# Decomposition temperature and width in a hot-zone flow test

## Statement

A dilute precursor decomposes by an irreversible first-order gas-phase reaction with rate constant $k=A\exp(-E/RT)$. Here $A$ and $E$ are positive constants and $R$ is the gas constant. The gas crosses an isothermal zone in steady plug flow, with no reaction on the walls or outside the zone. The residence time $t$ refers to gas at the zone temperature $T$ and is held fixed while $T$ is scanned.

Let $X$ be the fraction decomposed at the outlet, and let $T_{10}$, $T_{50}$ and $T_{90}$ be the temperatures at which $X=1/10$, $1/2$ and $9/10$. For $At>\ln 2$,

$$T_{50}=\frac{E}{RL},\qquad L=\ln\frac{At}{\ln 2}. \tag{1}$$

For $At>\ln 10$, the width $\Delta T=T_{90}-T_{10}$ is

$$\Delta T=\frac{\Delta T_0}{(1-a/L)(1+b/L)},\qquad \Delta T_0=w\,\frac{RT_{50}^2}{E}, \tag{2}$$

with

$$a=\ln\frac{\ln 10}{\ln 2},\qquad b=\ln\frac{\ln 2}{\ln(10/9)},\qquad w=a+b.$$

Their values are $a=$ 1.201, $b=$ 1.884 and $w=$ 3.084. For $E\gg RT_{50}$, that is $L\gg1$, the width tends to $\Delta T_0$.

The regimes are set by $At$, by the Damköhler number $\mathrm{Da}=kt$ and, when axial mixing is added, by the Péclet number $\mathrm{Pe}=\ell^2/(Dt)$. Here $\ell$ is the zone length and $D$ the axial dispersion coefficient.

| Group | Small | Large | Crossover |
|---|---|---|---|
| $\mathrm{Da}$ | $X\simeq\mathrm{Da}$ | $X\to1$ | $\mathrm{Da}=1$ |
| $At$ | $\Delta T$ diverges as $At$ falls to $\ln 10$ | $\Delta T\simeq\Delta T_0[1-(b-a)/L]$ | $At=$ 19.0 |
| $\mathrm{Pe}$ | $w$ is replaced by $2\ln 9-\frac{40}{27}\mathrm{Pe}$ | $w$ is replaced by $w+(\ln 9)/\mathrm{Pe}$ | $\mathrm{Pe}$ between 1 and 2 |

## Dimensional analysis and proof

The four quantities $A$, $t$, $E/R$ and $T$ contain two dimensions, time and temperature. The conversion therefore depends on two groups, $At$ and $\theta=RT/E$. Any temperature marking a given conversion equals $E/R$ times a function of $At$.

Let $z$ be the position divided by $\ell$, and $c$ the concentration divided by its feed value at zone conditions. The plug-flow balance $dc/dz=-\mathrm{Da}\,c$ with $c(0)=1$ gives

$$X=1-e^{-\mathrm{Da}},\qquad \mathrm{Da}=At\,e^{-1/\theta}. \tag{3}$$

A conversion $X$ requires $\mathrm{Da}=\lambda_X$, where $\lambda_X=-\ln(1-X)$. It is reached at

$$T_X=\frac{E}{R\ln(At/\lambda_X)},\qquad At>\lambda_X. \tag{4}$$

The three marked conversions have $\lambda_X=\ln(10/9)$, $\ln 2$ and $\ln 10$. The middle value gives (1), and the outer two give

$$T_{10}=\frac{E}{R(L+b)},\qquad T_{90}=\frac{E}{R(L-a)}. \tag{5}$$

Their difference is $(E/R)\,w/[(L-a)(L+b)]$. Since $E/(RL^2)=RT_{50}^2/E$, this is (2).

## Low and high temperature

The slope of an Arrhenius plot of the conversion defines an apparent activation energy. From (3),

$$E_{\rm app}=-R\,\frac{d\ln X}{d(1/T)}=E\,\frac{\mathrm{Da}}{e^{\mathrm{Da}}-1}.$$

**Small Da.** Expansion gives $X=\mathrm{Da}\,(1-\mathrm{Da}/2+\dots)$ and $E_{\rm app}=E\,(1-\mathrm{Da}/2+\dots)$. The cold tail of the curve thus yields $E$, while at $T_{50}$ the slope has fallen to $E\ln 2$.

**Large Da.** This regime needs $At\gg1$, because $\mathrm{Da}<At$. The surviving fraction is $e^{-\mathrm{Da}}$, and $E_{\rm app}=E\,\mathrm{Da}\,e^{-\mathrm{Da}}(1+e^{-\mathrm{Da}}+\dots)$ tends to zero.

**Crossover.** The response $dX/d\ln\mathrm{Da}=\mathrm{Da}\,e^{-\mathrm{Da}}$ peaks at $\mathrm{Da}=1$. For $At>1$ this occurs at $T=E/(R\ln At)$, with $X=1-1/e$.

**Large $\theta$.** For $\theta\gg1$ the rate constant saturates at $A$. Expanding $e^{-1/\theta}$ in (3) gives

$$X=1-e^{-At}\left[1+\frac{At}{\theta}+O(\theta^{-2})\right],$$

so the conversion has the ceiling $1-e^{-At}$.

## Small and large $At$

**Small $At$.** For $At\ll1$ the ceiling is $At\,(1-At/2+\dots)$. As $At$ grows, $T_{10}$, $T_{50}$ and $T_{90}$ come into existence in turn, at $At=\ln(10/9)$, $\ln 2$ and $\ln 10$. Just above the last threshold, put $\varepsilon=L-a=\ln(At/\ln 10)$. Then (5) gives

$$\Delta T=\frac ER\left[\frac1\varepsilon-\frac1w+O(\varepsilon)\right].$$

**Large $At$.** For $L>b$, multiplying the two geometric series in (2) gives

$$\frac{\Delta T}{\Delta T_0}=1-\frac{b-a}{L}+\frac{a^2-ab+b^2}{L^2}+O(L^{-3}). \tag{6}$$

The leading correction has the coefficient $b-a=$ 0.683 and decays as the inverse logarithm of $At$. The curve stays asymmetric in this limit, since

$$\frac{T_{50}-T_{10}}{T_{90}-T_{50}}=\frac ba\,\frac{L-a}{L+b}$$

tends to $b/a=$ 1.57.

**Crossover.** Equation (2) can be written without expansion as

$$\frac{\Delta T_0}{\Delta T}=1+\frac{b-a}{L}-\frac{ab}{L^2}.$$

The two corrections cancel at $L_*=ab/(b-a)=$ 3.31, or $At=$ 19.0. For $a<L<L_*$ the last term dominates and $\Delta T_0$ underestimates the width. For $L>L_*$ it overestimates the width. The excess is a parabola in $1/L$, with its maximum $(b-a)^2/(4ab)$ at $L=2L_*$. Hence $\Delta T_0$ lies within 5.16 percent of $\Delta T$ for all $L\ge L_*$.

The parameter $L$ alone fixes the ratio $\Delta T/\Delta T_0$, which is plotted from (2) together with the first correction in (6). The exact ratio falls through 1 at $L_*$, reaches its minimum of 0.951 at $2L_*$ and then returns slowly toward 1. The first correction approaches it from below at large $L$ but shows neither the crossover nor the minimum.

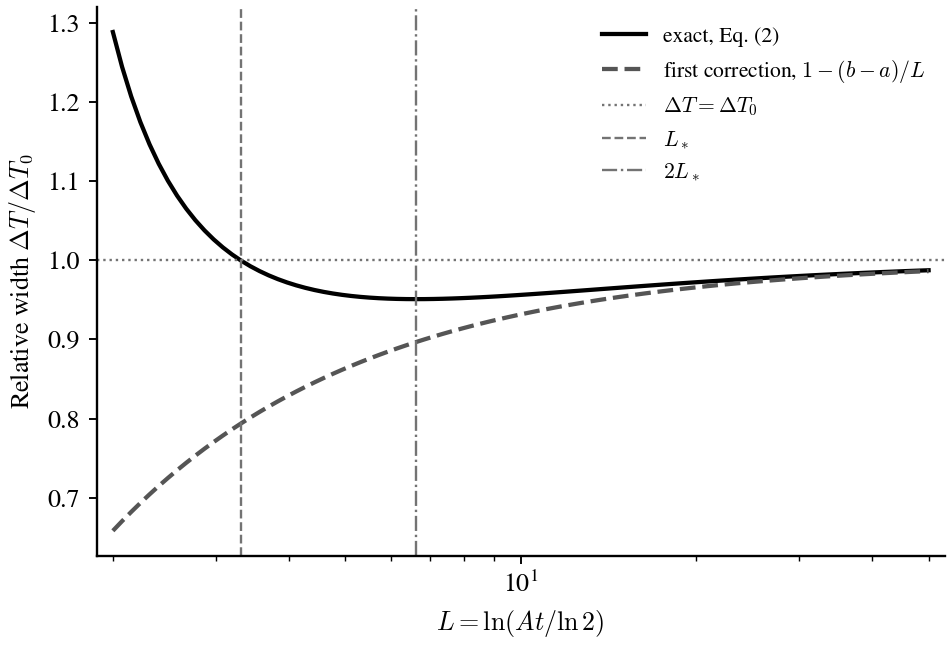

## Scaling with energy and time

At fixed $At$, both $T_{50}$ and $\Delta T$ are proportional to $E$. At fixed $A$ and $E$, the relation $dL/d\ln t=1$ gives

$$\frac{d\ln T_{50}}{d\ln t}=-\frac1L,\qquad \frac{d\ln\Delta T_0}{d\ln t}=-\frac2L.$$

Multiplying $t$ by $m$ divides $T_{50}$ by $1+(\ln m)/L$. A decomposition temperature therefore belongs to a stated residence time. The width in reciprocal temperature is independent of $t$, since (5) gives

$$\frac1{T_{10}}-\frac1{T_{90}}=\frac{wR}{E}. \tag{7}$$

Equation (7) determines $E$ from one conversion curve, and (1) then determines $A$.

## Axial mixing

Now add one-dimensional dispersion, with $D$ independent of position and temperature. The quantities $\ell$ and $D$ bring one new dimension and hence one new group, $\mathrm{Pe}$. With no dispersion outside the zone, the balance and its Danckwerts boundary conditions are

$$\frac{c''}{\mathrm{Pe}}-c'-\mathrm{Da}\,c=0,\qquad c(0)-\frac{c'(0)}{\mathrm{Pe}}=1,\qquad c'(1)=0.$$

Put $s=1-z$ and $y^2=\mathrm{Pe}^2/4+\mathrm{Pe}\,\mathrm{Da}$. The solution that meets the outlet condition is

$$c=(1-X)\,e^{-\mathrm{Pe}\,s/2}\left[\cosh ys+\frac{\mathrm{Pe}}{2y}\sinh ys\right].$$

The inlet condition then requires

$$\frac1{1-X}=e^{-\mathrm{Pe}/2}\left[\cosh y+\left(\mathrm{Da}+\frac{\mathrm{Pe}}2\right)\frac{\sinh y}{y}\right]. \tag{8}$$

The right side increases with $\mathrm{Da}$, so each conversion fixes one value $\mathrm{Da}_X$, which replaces $\lambda_X$ in (4). For $At>\mathrm{Da}_{90}$, the coefficient $w$ in (7) and in $\Delta T_0$ is replaced by $W=\ln(\mathrm{Da}_{90}/\mathrm{Da}_{10})$.

**Large Pe.** At fixed $\mathrm{Da}$, $y=\mathrm{Pe}/2+\mathrm{Da}-\mathrm{Da}^2/\mathrm{Pe}+O(\mathrm{Pe}^{-2})$ and $(\mathrm{Da}+\mathrm{Pe}/2)/y=1+O(\mathrm{Pe}^{-2})$. To first order, (8) becomes $\lambda_X=\mathrm{Da}-\mathrm{Da}^2/\mathrm{Pe}$, so $\ln\mathrm{Da}_X=\ln\lambda_X+\lambda_X/\mathrm{Pe}$. The curve broadens and its midpoint rises:

$$W\simeq w+\frac{\ln 9}{\mathrm{Pe}},\qquad \delta T_{50}\simeq\frac{T_{50}\ln 2}{L\,\mathrm{Pe}}. \tag{9}$$

**Small Pe.** To first order, $\cosh y=1+\mathrm{Pe}\,\mathrm{Da}/2$ and $(\sinh y)/y=1+\mathrm{Pe}\,\mathrm{Da}/6$. Equation (8) becomes $1/(1-X)=1+\mathrm{Da}+\mathrm{Pe}\,\mathrm{Da}^2/6$. With $r=X/(1-X)$, inversion gives $\ln\mathrm{Da}_X=\ln r-\mathrm{Pe}\,r/6$. Taking $r=9$ and $r=1/9$,

$$W\simeq2\ln 9-\frac{40}{27}\,\mathrm{Pe}.$$

The well-mixed limit has $W=$ 4.39. Reading such a curve with the plug-flow relation (7) returns 0.702 times the true $E$.

**Crossover.** Solving (8) numerically gives $W=$ 3.81 at $\mathrm{Pe}=1$ and $W=$ 3.62 at $\mathrm{Pe}=2$. The mean of the two limits, 3.74, is therefore passed between these Péclet numbers.

## Tertiarybutylarsine in nitrogen

Dilute tertiarybutylarsine in N₂ is modelled as a first-order reactant with $t=$ 1 s. The assumed parameters are $A=$ 10¹³ s⁻¹ and $E=$ 180 kJ/mol. The following results belong to this model and are not measured properties of the compound.

Here $L=$ 30.3, above the crossover $L_*$. In plug flow, $T_{50}=$ 714.5 K, $T_{10}=$ 672.7 K and $T_{90}=$ 744.0 K. The width is 71.3 K. The leading formula gives 72.7 K, and the first correction in (6) brings it to 71.1 K.

Changing the residence time in (1) and (2) gives:

| $t$ (s) | $L$ | $T_{50}$ (K) | $\Delta T$ (K) | $\Delta T_0$ (K) |
|---|---|---|---|---|
| 0.1 | 28.0 | 773.2 | 83.4 | 85.2 |
| 1 | 30.3 | 714.5 | 71.3 | 72.7 |
| 10 | 32.6 | 664.0 | 61.7 | 62.8 |

For axial mixing, assume $\ell=$ 10 cm and $D=$ 1 cm²/s. At $t=$ 1 s this gives $\mathrm{Pe}=$ 100, and $\mathrm{Pe}$ would fall to 1 at $t=$ 100 s. Equation (9) predicts a midpoint shift of 0.16 K. Solving (8) gives a shift of 0.16 K and a width of 71.9 K. A well-mixed zone with the same kinetics and residence time has $T_{50}=$ 723.2 K and a width of 106.8 K.